QUESTION

A parasitic pnp transistor and a parasitic npn transistor in a CMOS circuit are cross-coupled: the base of each is joined to the collector of the other. Take them as a symmetric pair with forward gain β_F = 10 and reverse gain β_R = 1 at 300 K, with no shunt resistors and no series resistance. Why is the voltage across the latched pair one junction drop plus a small saturation term, and what is that term? Can it also be found from carrier diffusion, without starting from the transistor equations?

ANSWER

The latched voltage is

V = V_BE + (kT/q) ln[(1 + 2/β_R)/(1 − 1/β_F)],

for β_F > 1 and junction exponentials far above one. Here V_BE is the forward voltage of either outer junction. For your pair the second term is 31.1 mV. The first derivation below balances currents at the two internal nodes. The second solves the diffusion problem in the four-layer stack and requires the same current through all three junctions.

NOTATION AND SIGNS

The pnp emitter is the anode A and the npn emitter is the cathode K. Node N is the n-type region that serves as pnp base and npn collector. Node P is the p-type region that serves as npn base and pnp collector. Current I > 0 enters at A and leaves at K.

The three junction voltages are counted positive in the forward direction, p side minus n side:

V₁ = V_A − V_N   (pnp emitter junction)
V₂ = V_P − V_N   (middle junction, shared by both transistors)
V₃ = V_P − V_K   (npn emitter junction)

Adding the potential steps from K to A gives

V = V_A − V_K = V₁ − V₂ + V₃.   (1)

The middle voltage enters with a minus sign because the current crosses the middle junction from its n side to its p side. A forward bias there lowers the total voltage.

Write V_T = kT/q, with q the elementary charge, and for each junction define

u_j = exp(V_j/V_T) − 1,   j = 1, 2, 3.

Then u_j is positive for forward bias, zero at zero bias, and greater than −1 at any bias. "Latched" means here that I > 0 and all three junctions are forward biased.

FIRST DERIVATION: CURRENT BALANCE AT THE INTERNAL NODES

Step 1. Transistor equations.

"Identical" means that the pnp and the npn have the same I_S, β_F and β_R once all voltages and currents of one are reversed. In the transport form of the Ebers–Moll model, the pnp delivers from its collector into node P the current

I_C,pnp = I_S(u₁ − u₂) − I_S u₂/β_R,   (2)

and from its base into node N the current

I_B,pnp = I_S u₁/β_F + I_S u₂/β_R.   (3)

The npn draws from node N into its collector

I_C,npn = I_S(u₃ − u₂) − I_S u₂/β_R,   (4)

and from node P into its base

I_B,npn = I_S u₃/β_F + I_S u₂/β_R.   (5)

The same u₂ stands in all four lines because both base–collector junctions lie between nodes P and N.

Step 2. Kirchhoff's current law.

Without shunts, the pnp collector and the npn base are the two branches at node P. The pnp base and the npn collector are the two branches at node N. In steady state,

I_C,pnp = I_B,npn   and   I_B,pnp = I_C,npn.

Inserting (2) to (5), dividing by I_S and collecting the terms in u₂ gives

u₁ − u₃/β_F = (1 + 2/β_R) u₂,   (6)
u₃ − u₁/β_F = (1 + 2/β_R) u₂.   (7)

The 2 in front of 1/β_R has two sources. One reverse-loss term reduces the collector current that arrives at the node, and the other increases the base current that leaves it.

Step 3. The outer junctions share one voltage.

Subtracting (7) from (6) leaves

(u₁ − u₃)(1 + 1/β_F) = 0.

The second factor is positive, so u₁ = u₃. Call the common value u and the common voltage V_BE. The equality of the two outer voltages is thus a result of the node equations.

Step 4. The ratio of outer to middle excitation.

With u₁ = u₃ = u, equation (6) becomes

(1 − 1/β_F) u = (1 + 2/β_R) u₂.   (8)

For β_F > 1 this can be written

u = r u₂,   r = (1 + 2/β_R)/(1 − 1/β_F).   (9)

The numerator of r exceeds one and the denominator lies between zero and one, so r > 1. A positive u therefore comes with a positive but smaller u₂: the middle junction is forward biased, by less than the outer ones.

Step 5. The voltage.

With both outer voltages equal to V_BE, equation (1) reads

V = 2V_BE − V₂ = V_BE + (V_BE − V₂).   (10)

The bracket is the collector–emitter voltage of each saturated transistor. By the definition of u_j and by (9),

V_BE − V₂ = V_T ln[(1 + u)/(1 + u₂)] = V_T ln[(1 + u)/(1 + u/r)].

When exp(V_BE/V_T) and exp(V₂/V_T) far exceed one, the two ones drop out and the quotient tends to r. Hence

V = V_BE + (kT/q) ln[(1 + 2/β_R)/(1 − 1/β_F)],   (11)

which is the stated result.

Step 6. Why β_F > 1 is needed.

If β_F < 1, the left side of (8) is negative for positive u, so u₂ is negative and the middle junction is reverse biased. Since u₂ > −1, (8) then also caps the outer excitation:

u < (1 + 2/β_R)/(1/β_F − 1).

If β_F = 1, equation (8) gives u₂ = 0, so the middle junction stays at zero bias and V = 2V_BE. In neither case are all three junctions forward biased.

SECOND DERIVATION: DIFFUSION AND ONE CURRENT THROUGH THE STACK

This route starts from a p–n–p–n stack. The gains appear at the end as names for ratios of carrier currents.

Step 1. Minority carriers in one base.

Let the neutral n-type base occupy 0 ≤ x ≤ w, with the anode junction at x = 0 and the middle junction at x = w. Its equilibrium hole density is p₀, the hole diffusion constant is D and the hole lifetime is τ. For the relative excess y = (p − p₀)/p₀, steady diffusion with recombination requires

y″ = y/L²,   L = √(Dτ).

At low injection the law of the junction fixes the edge values:

y(0) = u₁,   y(w) = u₂.

The solution is

y(x) = [u₁ sinh((w − x)/L) + u₂ sinh(x/L)]/sinh θ,   θ = w/L.   (12)

Both edge values are met because one of the hyperbolic sines vanishes at each end.

Step 2. Hole currents at the two edges.

For cross-section S, the hole current in the +x direction is −qSDp₀ y′(x). Define

J₀ = qSDp₀/(L sinh θ).

Differentiating (12) gives

at x = 0:   J₀(u₁ cosh θ − u₂),   (13)
at x = w:   J₀(u₁ − u₂ cosh θ).   (14)

The difference, J₀(cosh θ − 1)(u₁ + u₂), is the hole current lost to recombination in the base.

Step 3. Two further losses.

Electrons from the n-type base also enter the anode layer. They obey a linear diffusion equation there, with an edge value proportional to u₁ and zero excess at the contact. Their current is therefore proportional to u₁. Write it as b J₀ u₁, with b ≥ 0.

The middle junction extends sideways beyond the column under the emitter. Holes that it injects into this side part of the n-type base recombine without reaching the anode junction. Taking the side part as isolated from the column for minority carriers, the same linearity gives a loss c J₀ u₂, with c ≥ 0.

The p-type base is the mirror image. Its minority carriers are electrons, its outer junction is the cathode junction with u₃, and symmetry means that J₀, θ, b and c have the same values.

Step 4. What the gains are in this stack.

Assign to each transistor the minority carriers of its own base and the back-injection at its own outer junction. A gain is the transmitted current divided by the current that the base must supply.

Forward operation has u₂ = 0 and u₁ > 0. The current J₀u₁ arrives at the middle junction, while recombination and back-injection cost J₀(cosh θ − 1 + b)u₁. Hence

1/β_F = cosh θ − 1 + b.   (15)

Reverse operation has u₁ = 0 and u₂ > 0. The current J₀u₂ arrives at the outer junction, while recombination in the column and in the side part costs J₀(cosh θ − 1 + c)u₂. Hence

1/β_R = cosh θ − 1 + c.   (16)

Electrons that the middle junction sends into the p-type base belong to the npn transistor and are counted there.

Step 5. Total current through each junction.

Carriers cross the depletion layers without recombining. The total current at a junction is then the sum of the two minority-carrier currents at its edges. At the anode junction this is (13) plus the back-injected electrons:

I = J₀[(cosh θ + b)u₁ − u₂].   (17)

At the cathode junction, by mirror symmetry,

I = J₀[(cosh θ + b)u₃ − u₂].   (18)

At the middle junction, holes arrive from one base and electrons from the other, and both carry current in the direction from A to K. The two side losses flow the other way:

I = J₀(u₁ − u₂ cosh θ) + J₀(u₃ − u₂ cosh θ) − 2c J₀ u₂.   (19)

Step 6. Series continuity.

The bases have no outside connection, so in steady state the same I flows through all three junctions. Equating (17) and (18) gives u₁ = u₃ = u, since cosh θ + b is positive. Equating (17) and (19) gives

(2 − cosh θ − b) u = (2 cosh θ + 2c − 1) u₂.   (20)

By (15), the left bracket is 1 − 1/β_F. By (16), the right bracket is 1 + 2(cosh θ − 1 + c) = 1 + 2/β_R. So

(1 − 1/β_F) u = (1 + 2/β_R) u₂.

The base width, the diffusion length and the separate losses have merged into the two gains.

Step 7. The voltage.

The majority quasi-Fermi level is taken as flat in each neutral layer, so the applied voltage is the signed sum of the three junction voltages, V = 2V_BE − V₂. For β_F > 1 the last relation gives u/u₂ = r, with r the ratio of the two brackets. When the exponentials far exceed one,

exp[(V_BE − V₂)/V_T] = r,

and therefore

V = V_BE + (kT/q) ln[(1 + 2/β_R)/(1 − 1/β_F)].

NUMBERS FOR YOUR PAIR

At 300 K the thermal voltage is V_T = 25.9 mV. With β_F = 10 and β_R = 1, r = 3.33, and the saturation term is

V_T ln r = 31.1 mV.

It splits into two positive parts:

V_T ln(1 + 2/β_R) = 28.4 mV
−V_T ln(1 − 1/β_F) = 2.72 mV

The reverse gain contributes the larger part in this pair.

The saturation term V_T ln r is plotted below against β_F at 300 K, for β_R = 0.1, 1 and 10. Each curve climbs steeply as β_F falls towards 1 and levels off at large β_F, where only the part V_T ln(1 + 2/β_R) remains. A smaller reverse gain shifts the whole curve upwards.

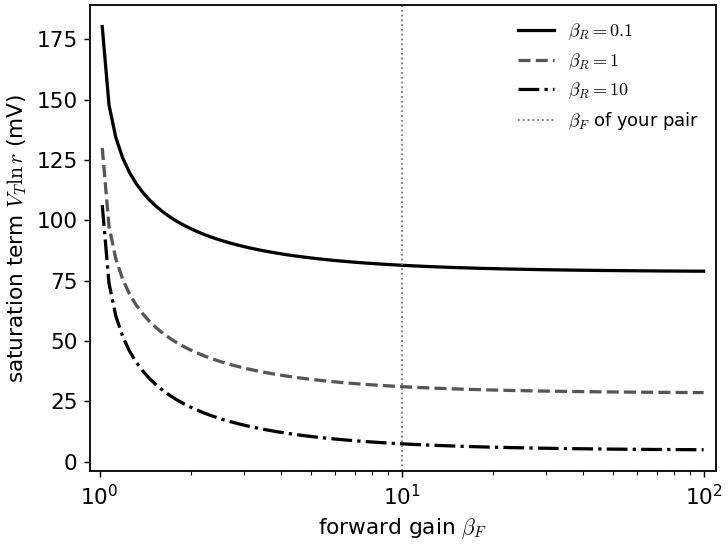

V_BE depends on the current. The anode current is the pnp emitter current, the sum of (2) and (3):

I = I_S[(1 + 1/β_F)u − u₂] = g I_S u,   g = 1 + 1/β_F − 1/r.   (21)

Since r > 1, g is positive. Solving for the junction voltage gives

V_BE = V_T ln[1 + I/(g I_S)].   (22)

For a model pair, take an assumed transport saturation current I_S = 10⁻¹⁵ A and an assumed latched current I = 1 mA. Then g = 0.800, and

V_BE = 0.7201 V
V₂ = 0.6890 V
V = 0.7512 V

The current balance at node P can be checked term by term. The transported current arriving from the pnp is

I_S(u − u₂) = 0.875 mA.

It feeds the forward base loss of the npn and the two reverse losses:

I_S u/β_F = 0.125 mA
2I_S u₂/β_R = 0.750 mA

The last two add up to the first. The net collector current and the net base current of each transistor are both I/2, because they are equal and their sum is the emitter current I.

The step from (1 + u)/(1 + u₂) to r can be bounded as well. The formula exceeds the full Ebers–Moll voltage by

V_T ln{[1 − exp(−V_BE/V_T)]/[1 − exp(−V₂/V_T)]}.

The numerator is below one, so this is less than −V_T ln[1 − exp(−V₂/V_T)]. Since −ln(1 − z) ≤ z/(1 − z) for 0 < z < 1, the excess is below V_T/u₂. At the assumed current that bound is 6.9 × 10⁻¹⁴ V.

When the exponentials far exceed one, (22) and (11) combine to

V = V_T ln[I/(g I_S)] + V_T ln r.

Raising the current tenfold at fixed temperature and gains raises V by V_T ln 10 = 59.5 mV. All of that rise is in V_BE, since r contains no current.

The diffusion route can be given numbers too. For an assumed base width of θ = 0.3 diffusion lengths, (15) and (16) require b = 0.0547 and c = 0.955 to produce your gains. Both are positive, as losses must be. Solving the continuity condition with these values returns u/u₂ = 3.33, the same r as above.

WHAT EACH ROUTE ASSUMES

Both routes assume:

• steady state and one temperature throughout;
• two transistors with equal parameters after reversal of polarity;
• junction currents proportional to exp(V_j/V_T) − 1, with gains independent of bias;
• no shunts, no series resistance and no current from avalanche multiplication;
• β_F > 1, and exponentials far above one at all three junctions.

The node-balance route further assumes the Ebers–Moll equations themselves. In particular, it takes as given that one I_S multiplies both u₁ and u₂ in the transported current. It needs no geometry, doping profile or diffusion length, so it holds for any pair whose terminals obey (2) to (5).

The diffusion route derives that common factor: the coefficient of u₁ in (14) and that of u₂ in (13) have the same magnitude J₀. Comparing (17) with (21) identifies J₀ with I_S. In exchange, this route assumes:

• uniform, field-free bases with constant D and τ;
• low injection and one-dimensional flow in the column;
• side regions isolated from the column for minority carriers;
• no recombination in the depletion layers.

Its gains are tied to the structure. Since b and c cannot be negative, (15) and (16) require cosh θ − 1 to be no larger than the smaller of 1/β_F and 1/β_R. For your gains this means θ ≤ 0.444. Any pair of finite positive gains can be represented by choosing θ small enough.

The routes share the sum of junction voltages and the final logarithm. They differ in how they reach the relation between u and u₂: the first balances the currents at each base node for given transistor equations, and the second equates the total currents through three junctions after solving for the carriers.